## Model and conventions

A silicon image sensor is thinned from its back. The layer to be removed is heavily doped silicon. Beneath it lies the lightly doped silicon that is meant to remain, with uniform initial thickness $d$ = 5 µm. The etchant removes the heavily doped layer faster than the lightly doped one, so the lightly doped layer serves as the etch stop.

The surface is described by sites $i$ that etch independently and vertically. Site $i$ carries a doped-layer thickness $h_i$ and a constant local etch rate $r_i$, with

$$H\le h_i\le H+T,\qquad v(1-u)\le r_i\le v(1+u).$$

Here $H>0$, $T\ge 0$, $v>0$ and $0\le u<1$. The rate $v$ is the midpoint of the rate range, and $u$ is the half-width of that range divided by $v$. The interface between the layers is sharp. Once exposed, the stop layer etches at the same rate $v/S$ at every site. The selectivity $S$ is thus the ratio of the midpoint rate to the stop-layer rate.

Complete clearing is the moment at which the last site loses its doped layer. The loss at a site is the stop-layer thickness removed there up to that moment. The residual thickness error is the difference between the largest and the smallest remaining stop-layer thickness.

The general statement is that the largest loss at complete clearing, over all sets of sites allowed by these ranges, is

$$L=\frac1S\left[\frac{H+T}{1-u}-\frac{H}{1+u}\right],$$

provided that $L<d$, so that the stop layer is nowhere consumed. Two sites suffice to reach this value.

## Why two sites are the minimum

A single site clears at $t=h/r$. This is also the moment of complete clearing, so its stop layer has had no time to etch and its loss is zero. The general expression is positive as soon as $T>0$ or $u>0$. One site therefore cannot reproduce it, and at least two are needed.

Take the following two:

- Site A is thin and fast: $h_A=H$, $r_A=v(1+u)$.
- Site B is thick and slow: $h_B=H+T$, $r_B=v(1-u)$.

## Closed solution of the two-site model

The clearing times are

$$t_A=\frac{H}{v(1+u)},\qquad t_B=\frac{H+T}{v(1-u)}.$$

Since $H\le H+T$ and $1+u\ge 1-u$, site A clears no later than site B. Let $z_i(t)$ be the height of the surface above the bottom of the stop layer. Then

$$z_i(t)=\begin{cases}d+h_i-r_i t, & t\le t_i,\\[2pt] d-\dfrac{v}{S}(t-t_i), & t\ge t_i.\end{cases}$$

At $t=t_B$ site B has its full stop-layer thickness $d$. Site A has lost

$$\frac{v}{S}(t_B-t_A)=\frac1S\left[\frac{H+T}{1-u}-\frac{H}{1+u}\right]=L.$$

The midpoint rate $v$ cancels: it sets the duration of the etch but not the loss. Over the common denominator $1-u^2$ the numerator is $(H+T)(1+u)-H(1-u)=T(1+u)+2uH$, hence

$$L=\frac{T(1+u)+2uH}{S(1-u^2)}.$$

The first term comes from the thickness range and the second from the rate range acting over the common thickness $H$. For $u=0$ the loss is $T/S$. For $T=0$ it is $2uH/[S(1-u^2)]$.

## The surface step during the etch

The height difference $\Delta(t)=z_B(t)-z_A(t)$ shows how the error arises. It passes through three stages.

**Both sites in the doped layer,** $0\le t\le t_A$. The step starts at $T$ and changes at the difference of the two rates:

$$\Delta(t)=T+2uvt.$$

When site A clears, the step has become

$$\Delta(t_A)=T+\frac{2uH}{1+u}.$$

This is also the doped thickness still present at site B.

**Site A on the stop layer, site B in the doped layer,** $t_A\le t\le t_B$. Site B now descends at $v(1-u)$ and site A at $v/S$. The step therefore changes at the rate $-v(1-u)+v/S$, and it shrinks if $S(1-u)>1$. The stage lasts $\Delta(t_A)/[v(1-u)]$. In this time site A loses

$$\frac{v}{S}\,\frac{\Delta(t_A)}{v(1-u)}=\frac{\Delta(t_A)}{S(1-u)}=L.$$

The step left at complete clearing is thus the step at first exposure divided by $S(1-u)$, the ratio of the slow-site rate to the stop-layer rate.

**Both sites on the stop layer,** $t\ge t_B$. Both surfaces descend at $v/S$, so the step stays at $L$. An overetch of duration $t_o$ raises the loss at site A to $L+vt_o/S$ and leaves the residual thickness error at $L$, as long as the stop layer is not consumed.

## Numbers

The model parameters are assumed: $H$ = 20 µm, $T$ = 3 µm, $u$ = 0.05, $S$ = 100 and $v$ = 20 nm/s. An assumed overetch of $t_o$ = 60 s is added after complete clearing. The clearing times are $t_A$ = 952.4 s and $t_B$ = 1211 s.

| Moment | Doped layer at A (µm) | Doped layer at B (µm) | Stop layer at A (µm) | Stop layer at B (µm) | Step $\Delta$ (µm) |
|---|---|---|---|---|---|
| $t=0$ | 20 | 23.0 | 5 | 5 | 3 |
| $t=t_A$ | 0 | 4.905 | 5 | 5 | 4.905 |
| $t=t_B$ | 0 | 0 | 4.948 | 5 | 0.0516 |
| $t=t_B+t_o$ | 0 | 0 | 4.936 | 4.988 | 0.0516 |

The loss at complete clearing is $L$ = 51.6 nm, which is 1.03 % of the initial stop-layer thickness. The condition $L<d$ is met. After the overetch the loss at site A is 63.6 nm, while the residual thickness error is still 51.6 nm.

Since $L$ is linear in $H$ and in $T$, its sensitivities are constants at fixed $u$ and $S$:

$$\frac{\partial L}{\partial T}=\frac{1}{S(1-u)},\qquad \frac{\partial L}{\partial H}=\frac{2u}{S(1-u^2)}.$$

Each additional micrometre of thickness range adds 10.5 nm to the loss. Each additional micrometre of common thickness adds 1.00 nm. The ratio of the two sensitivities is $(1+u)/(2u)$, here 10.5.

To first order in $T$ and $u$ together, the loss is $(T+2uH)/S$. This gives 50 nm, which is 3.2 % below the full expression.

## Comparison with the general statement

Now let there be any finite number of sites within the stated ranges. Site $i$ clears at $t_i=h_i/r_i$, and complete clearing occurs at $t_{\max}=\max_i t_i$. The loss at site $i$ is $(v/S)(t_{\max}-t_i)$. Its largest value is therefore

$$L_{\text{set}}=\frac{v}{S}\,(t_{\max}-t_{\min}).$$

The quotient $h/r$ increases with $h$ and decreases with $r$. Every clearing time thus obeys

$$\frac{H}{v(1+u)}\le t_i\le\frac{H+T}{v(1-u)}.$$

The two ends of this interval are $t_A$ and $t_B$, so $L_{\text{set}}\le L$. The two-site model attains the bound, which proves that $L$ is the maximum. Because the last site to clear keeps the thickness $d$, the residual thickness error of the set equals $L_{\text{set}}$.

Equality requires both ends of the interval to be reached. The upper end demands $h=H+T$ together with $r=v(1-u)$, and the lower end demands $h=H$ together with $r=v(1+u)$. A set reaches $L$ if and only if it contains a site of type A and a site of type B. Further sites leave the maximum unchanged.

A grid of sites illustrates this. Combine five equally spaced thicknesses from $H$ to $H+T$ with five equally spaced rates from $v(1-u)$ to $v(1+u)$, ends included. With the parameters above, the largest loss on this grid is 51.6 nm, equal to the two-site value.

### The same ranges with the opposite pairing

The ranges of thickness and rate do not fix the loss of a particular set; the pairing of thickness with rate matters as well. Exchange the two rates, so that the thin site is slow and the thick site is fast. The clearing times become $H/[v(1-u)]$ and $(H+T)/[v(1+u)]$, and the loss at complete clearing is

$$L'=\frac{|T(1-u)-2uH|}{S(1-u^2)}.$$

For $T>0$ and $u>0$ the numerator is at most $T(1-u)+2uH$, which is smaller than $T(1+u)+2uH$. Hence $L'<L$. With the parameters above, $L'$ = 8.52 nm, against $L$ = 51.6 nm.

The loss $L'$ vanishes at

$$T_0=\frac{2uH}{1-u},$$

where the two sites clear at the same moment. Here $T_0$ = 2.11 µm. The assumed $T$ is larger, so the thick site clears last in this pairing too.

The plot below shows both losses against the thickness range $T$, with $H$ = 20 µm, $u$ = 0.05 and $S$ = 100 held fixed. The two pairings start from the same loss at $T=0$. As $T$ grows, $L$ rises linearly, while $L'$ falls to zero at $T_0$ and then rises again, always staying below $L$.

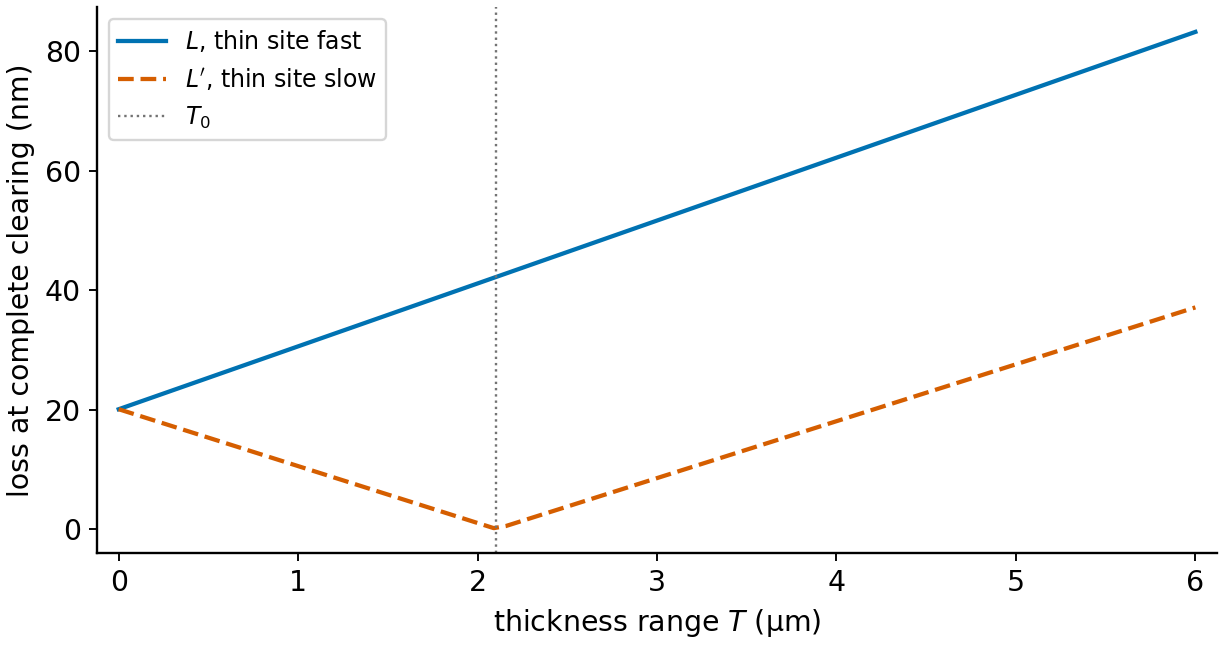

### A stop layer that follows the local rate

The uniform stop-layer rate is a premise of $L$. Replace it by a local rate $r_i/S$. The loss at site $i$ is then

$$\frac{r_i}{S}\left(t_{\max}-\frac{h_i}{r_i}\right)=\frac{r_i t_{\max}-h_i}{S}.$$

It increases with $r_i$ and $t_{\max}$ and decreases with $h_i$, so sites A and B again give the maximum:

$$L_{\text{loc}}=\frac1S\left[\frac{(1+u)(H+T)}{1-u}-H\right]=(1+u)L.$$

With the same parameters this is 54.2 nm. The factor $1+u$ is the stop-layer rate at site A divided by the uniform rate $v/S$.

## Selectivity for a prescribed error

Return to the uniform stop-layer rate and require that the residual thickness error at complete clearing not exceed $\delta$, with $0<\delta<d$, for any set of sites in the stated ranges. Since the largest error is $L$, the necessary and sufficient condition is

$$S\ge\frac{T(1+u)+2uH}{\delta(1-u^2)}.$$

For an assumed tolerance $\delta$ = 20 nm and the other parameters unchanged, the model requires a selectivity of at least 258. At fixed $S$, $T$ and $u$, the same inequality limits the common thickness of the doped layer:

$$H\le\frac{\delta S(1-u^2)-T(1+u)}{2u},\qquad u>0.$$

A positive $H$ satisfies this condition if and only if $\delta S(1-u)>T$. Otherwise the thickness range by itself exhausts the tolerance, and reducing $H$ at fixed $T$ cannot meet it. For the assumed $S$, $T$ and $u$, the smallest tolerance that passes this test must exceed $T/[S(1-u)]$ = 31.6 nm. The assumed $\delta$ lies below this value, so the selectivity must be raised or the thickness range reduced, or the rate range narrowed if $T/S<\delta$. Here $T/S$ = 30 nm exceeds $\delta$, which leaves the first two choices.